# Scale invariance of wire capacitance per unit length

> **Statement.** Multiply every length in the cross-section of a long wire system by the same factor $s$ and let each material keep its permittivity. Every capacitance per unit length is then unchanged. The total capacitance of a wire is unchanged if its length is kept, and is multiplied by $s$ if its length is scaled too.

## Comments on the premises

**1. "Long wire system."** Here this means that the field does not depend on the coordinate $z$ along the wires. The problem then lives in the plane $\mathbf r=(x,y)$. Let $N$ parallel wires have the contours $\Gamma_1,\dots,\Gamma_N$, and let a grounded conductor with contour $\Gamma_0$ enclose them. The insulators fill the bounded, connected region $\Omega$ between the conductors. The conductors do not touch, and their contours are Lipschitz curves, which admits ordinary corners.

**2. "Permittivity."** The permittivity $\varepsilon(\mathbf r)$ is piecewise smooth, lies between two positive bounds and does not depend on the field. Films, liners and air gaps are regions with different values of $\varepsilon$. The insulators and their interfaces carry no free charge.

**3. The potential of the wires.** Each conductor is an equipotential: $\phi=V_i$ on $\Gamma_i$, with $V_0=0$. In the insulators

$$\nabla\cdot(\varepsilon\nabla\phi)=0 ,$$

and at each interface both $\phi$ and $\varepsilon\,\partial\phi/\partial n$ are continuous. Potentials are required to have finite field energy per unit length. Where corners are present, the integrations by parts below are read in their weak form for such functions. Under these premises the Lax–Milgram theorem supplies a solution for every choice of the $V_i$.

**4. "The" potential: why there is one.** The scaling argument guesses a solution and then claims that it is *the* solution, so uniqueness has to be shown. Let $w$ be the difference of two solutions with the same $V_i$. It satisfies the same equation and vanishes on every conductor. Multiply the equation by $w$ and integrate by parts:

$$0=-\int_\Omega w\,\nabla\cdot(\varepsilon\nabla w)\,d^2r=\int_\Omega \varepsilon\,|\nabla w|^2\,d^2r .$$

The terms on the conductors vanish because $w=0$ there. The terms from the two sides of an interface cancel because $w$ and $\varepsilon\,\partial w/\partial n$ are continuous. Since $\varepsilon>0$, the gradient of $w$ is zero, so $w$ is constant in the connected region $\Omega$. Its boundary value makes that constant zero.

## Comments on "every capacitance"

**5. Which numbers are meant.** Let $u_j$ be the potential, without unit, that equals 1 on wire $j$ and 0 on all other conductors. By linearity and uniqueness, $\phi=\sum_j V_ju_j$. Let $\mathbf n$ point from the metal into the insulator. Gauss's law gives the charge per unit length on wire $i$:

$$q_i=-\oint_{\Gamma_i}\varepsilon\,\frac{\partial\phi}{\partial n}\,dl=\sum_j c_{ij}V_j,\qquad c_{ij}=-\oint_{\Gamma_i}\varepsilon\,\frac{\partial u_j}{\partial n}\,dl .$$

The $c_{ij}$ are the Maxwell coefficients per unit length. The diagonal element $c_{ii}$ is the capacitance of wire $i$ with all other wires grounded.

**6. Coupling capacitances.** A circuit diagram shows capacitors between pairs of conductors. Their values per unit length are

$$k_{ij}=-c_{ij}\quad(i\ne j),\qquad k_{i0}=\sum_j c_{ij},$$

because substitution returns the law of comment 5:

$$k_{i0}V_i+\sum_{j\neq i}k_{ij}(V_i-V_j)=\sum_j c_{ij}V_j=q_i .$$

These values are sums of Maxwell coefficients with fixed factors. If all $c_{ij}$ are invariant, so are they.

**7. Floating neighbours.** Take two wires and leave the second one uncharged and unconnected. From $q_2=0$ follows $V_2=-c_{21}V_1/c_{22}$. With the symmetry $c_{12}=c_{21}$, shown in comment 8, the first wire has the capacitance

$$\frac{q_1}{V_1}=c_{11}-\frac{c_{12}^2}{c_{22}} .$$

This too is a function of the $c_{ij}$ alone. It therefore suffices to prove the invariance of the matrix $c_{ij}$.

**8. The same matrix as an area integral.** Apply the divergence theorem to $u_i\,\varepsilon\nabla u_j$ in $\Omega$. The outward normal of $\Omega$ at a wire is $-\mathbf n$, and $u_i$ is 1 on $\Gamma_i$ and 0 on the other conductors. Hence

$$\int_\Omega\varepsilon\,\nabla u_i\cdot\nabla u_j\,d^2r=-\oint_{\Gamma_i}\varepsilon\,\frac{\partial u_j}{\partial n}\,dl=c_{ij}.$$

The left side does not change when $i$ and $j$ are exchanged, so the matrix is symmetric. For $i=j$ it is positive, since $u_i$ is not constant; this justifies the division by $c_{22}$ in comment 7.

## Comments on "the same factor"

**9. What is moved.** The scaled system consists of the points $\mathbf r'=s\mathbf r$ with $s>0$; shrinking means $s<1$. Its region is $\Omega'=s\Omega$ and its contours are $\Gamma_i'=s\Gamma_i$. That each material keeps its permittivity means

$$\varepsilon'(\mathbf r')=\varepsilon(\mathbf r'/s).$$

Each point carries its material with it. The scaled lengths therefore include film thicknesses, liner thicknesses, air-gap widths, corner radii and the distance to the grounded enclosure, besides the width and height of the metal.

**10. The guessed potential.** Keep the voltages and carry the potential along with the points:

$$\phi'(\mathbf r')=\phi(\mathbf r'/s).$$

Each derivative with respect to $\mathbf r'$ yields a factor $1/s$ by the chain rule. So

$$\nabla'\phi'(\mathbf r')=\frac1s\,(\nabla\phi)(\mathbf r'/s),\qquad
\nabla'\cdot(\varepsilon'\nabla'\phi')=\frac1{s^2}\,\big[\nabla\cdot(\varepsilon\nabla\phi)\big](\mathbf r'/s)=0 .$$

The conditions at the boundaries need their own check:

- On $\Gamma_i'$ the guess takes the value $V_i$.
- At an interface $\phi'$ is continuous because $\phi$ is.
- A uniform scaling leaves the direction of the normal unchanged. The quantity $\varepsilon\,\partial\phi/\partial n$ is divided by $s$ on both sides of an interface, so it stays continuous.

By comment 4, applied to $\Omega'$, the guess is the potential of the scaled system.

**11. The cancellation.** The field at the wire surface is multiplied by $1/s$, and the line element by $s$, since $dl'=s\,dl$. The charge per unit length is therefore

$$q_i'=-\oint_{\Gamma_i'}\varepsilon'\frac{\partial\phi'}{\partial n'}\,dl'
=-\oint_{\Gamma_i}\varepsilon\,\frac1s\frac{\partial\phi}{\partial n}\,s\,dl=q_i .$$

This holds for every choice of the voltages. Setting one voltage at a time to a nonzero value gives

$$\boxed{c_{ij}'=c_{ij}}$$

for all $i$ and $j$. The same result follows from comment 8: two gradients give $s^{-2}$ and the area element gives $s^2$.

**12. Why the permittivity must not depend on the field.** At fixed voltages the field in the scaled system is $1/s$ times the original one. If $\varepsilon$ depended on the field strength, the material at $\mathbf r'$ would in general have another permittivity than the material at $\mathbf r$, and the condition of comment 9 would fail. The premise of comment 2 excludes this.

**13. Why the factor must be the same in both directions.** Scale instead by $x'=px$ and $y'=qy$. A pair of functions carried along with the points then has the integral

$$\int_{\Omega'}\varepsilon'\,\nabla'u_i'\cdot\nabla'u_j'\,d^2r'=\int_\Omega\varepsilon\left[\frac qp\,\frac{\partial u_i}{\partial x}\frac{\partial u_j}{\partial x}+\frac pq\,\frac{\partial u_i}{\partial y}\frac{\partial u_j}{\partial y}\right]d^2r .$$

The new system is equivalent to the old geometry filled with an anisotropic insulator, whose permittivities are $\varepsilon q/p$ along $x$ and $\varepsilon p/q$ along $y$. For $p=q$ both weights are 1 and the original problem returns. Narrowing the lines at constant height does not meet this condition.

**14. The result as a statement about ratios.** Describe the cross-section by lengths $p_1,\dots,p_n$. Invariance reads

$$c_{ij}(sp_1,\dots,sp_n)=c_{ij}(p_1,\dots,p_n).$$

The choice $s=\ell/p_1$, with a fixed reference length $\ell$, shows that $c_{ij}$ depends on the ratios $p_k/p_1$ and on the permittivities, but not on the overall size. Where $c_{ij}$ is differentiable, the derivative with respect to $s$ at $s=1$ gives the sum rule

$$\sum_{k=1}^n p_k\frac{\partial c_{ij}}{\partial p_k}=0 .$$

**15. One length that refuses to shrink.** Keep $p_n$ fixed and scale the others. The sum rule gives, at $s=1$,

$$\frac{dc_{ij}}{d\ln s}=\sum_{k<n}p_k\frac{\partial c_{ij}}{\partial p_k}=-p_n\frac{\partial c_{ij}}{\partial p_n}.$$

Suppose that $p_n$ is an air-gap width and that widening the gap lowers $c_{ii}$. The right side is then positive for $c_{ii}$, so shrinking everything except the gap lowers $c_{ii}$ as well.

## Comments on the length of the wire

**16. Two different totals.** For $z$-independent fields a length $L$ has the total capacitances $C_{ij}=c_{ij}L$. With $c_{ij}'=c_{ij}$ there are two cases:

$$L'=L:\quad C_{ij}'=C_{ij};\qquad\qquad L'=sL:\quad C_{ij}'=s\,C_{ij}.$$

The linear decrease in the second case comes from the length alone.

**17. What the ends do.** Consider now a wire system of finite length in a closed grounded box, with the three-dimensional field. The argument of comment 8 gives $C_{ij}=\int\varepsilon\,\nabla u_i\cdot\nabla u_j\,d^3r$. If all three dimensions are scaled, box included, the gradients give $s^{-2}$ and the volume element gives $s^3$. Thus $C_{ij}'=s\,C_{ij}$ holds with the end fields included.

The case of fixed length is different. Write $C(s,L)$ for one such capacitance at cross-section scale $s$ and length $L$, where the arrangement at the ends scales with the cross-section. Scaling in three dimensions gives $C(s,L)=s\,C(1,L/s)$. Suppose that for the lengths concerned $C(1,L)=cL+e$, with a constant end contribution $e$. Then

$$C(s,L)=s\left(c\,\frac Ls+e\right)=cL+se .$$

The part proportional to length is unchanged, and the end part is multiplied by $s$. The premise of comment 1 sets $e=0$.

**18. Unchanged capacitance, changed delay.** Let the current density be uniform over the metal area $A$, and let the resistivity $\rho$ be the same before and after scaling. Then $R=\rho L/A$ and $A'=s^2A$. The product of the wire resistance and the total capacitance $C=c_{ii}L$ obeys

$$L'=L:\quad R'C'=\frac{RC}{s^2};\qquad\qquad L'=sL:\quad R'C'=\frac Rs\,sC=RC .$$

At fixed length the whole increase of this product comes from the resistance.

## Numerical illustration: Cu wires of fixed length

**19. The model.** Global Cu wires have a length of 1 mm, and each linear dimension of their cross-section is halved, so $s=1/2$ and the metal area falls to a quarter. In the model each wire is round and lies on the axis of its own grounded cylindrical shield, which stands in for the neighbouring conductors. The assumed wire radius is $r_0=$ 400 nm. A film of assumed relative permittivity $\kappa=$ 3.0 reaches to an assumed radius $r_1=$ 600 nm. An air gap, assigned the permittivity $\varepsilon_0$, follows up to the shield at an assumed radius $r_2=$ 800 nm. Copper enters as an equipotential.

**20. Its capacitance.** The geometry is unchanged by rotation, so by uniqueness the potential depends on the radius $r$ alone. Gauss's law for a cylinder of radius $r$ gives $-d\phi/dr=q/(2\pi r\,\varepsilon(r))$. Integration from the wire to the shield gives the voltage $V$, and $c=q/V$ becomes

$$c=\frac{2\pi}{\displaystyle\int_{r_0}^{r_2}\frac{dr}{r\,\varepsilon(r)}}=\frac{2\pi\varepsilon_0}{\dfrac1\kappa\ln\dfrac{r_1}{r_0}+\ln\dfrac{r_2}{r_1}} .$$

The radii enter through ratios, as comment 14 requires.

**21. The numbers.** Halving turns the three radii into 200, 300 and 400 nm. The last row of the table is a contrasting case: wire radius and film thickness are halved, but the air gap keeps its width of 200 nm.

| Cross-section | Length (mm) | $c$ (pF/m) | Total $C$ (pF) |
|---|---|---|---|
| original | 1 | 132 | 0.132 |
| halved, length kept | 1 | 132 | 0.132 |
| halved, length halved | 0.500 | 132 | 0.0658 |
| halved except the air gap | 1 | 86.1 | 0.0861 |

The first two rows agree: at fixed length, halving the cross-section leaves the total capacitance of the model wire as it was. In the third row it is halved with the length. In the fourth row one unscaled length lowers it by 35 percent, with the sign found in comment 15.

The capacitance per unit length $c$ of the model wire is plotted against the scale factor $s$, for original radii of 400 nm, 600 nm and 800 nm and a film with $\kappa=$ 3.0. It stays constant when all lengths are scaled together. If the air gap keeps its width of 200 nm, $c$ starts from the same value at $s=1$ and falls further the more the other lengths shrink.

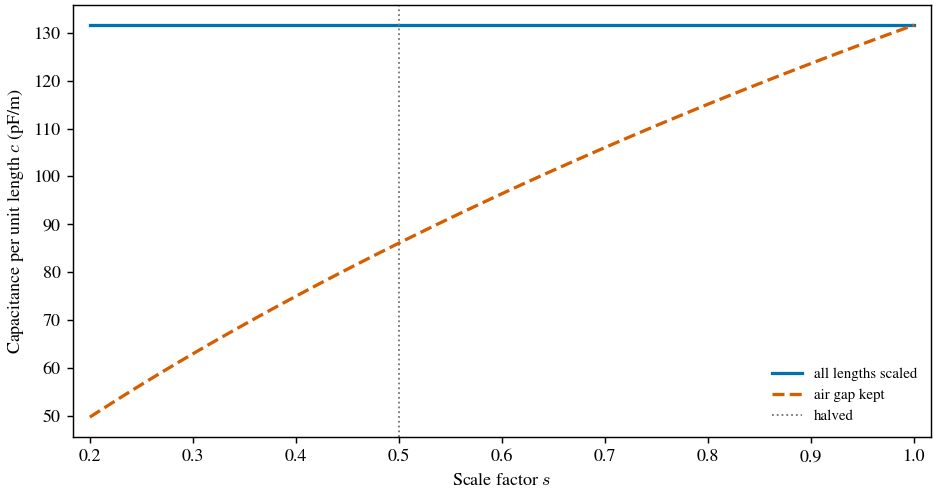

With equal resistivity before and after, the wire of fixed length has four times its former resistance. Its product $RC$ is therefore four times as large, although its capacitance has not changed.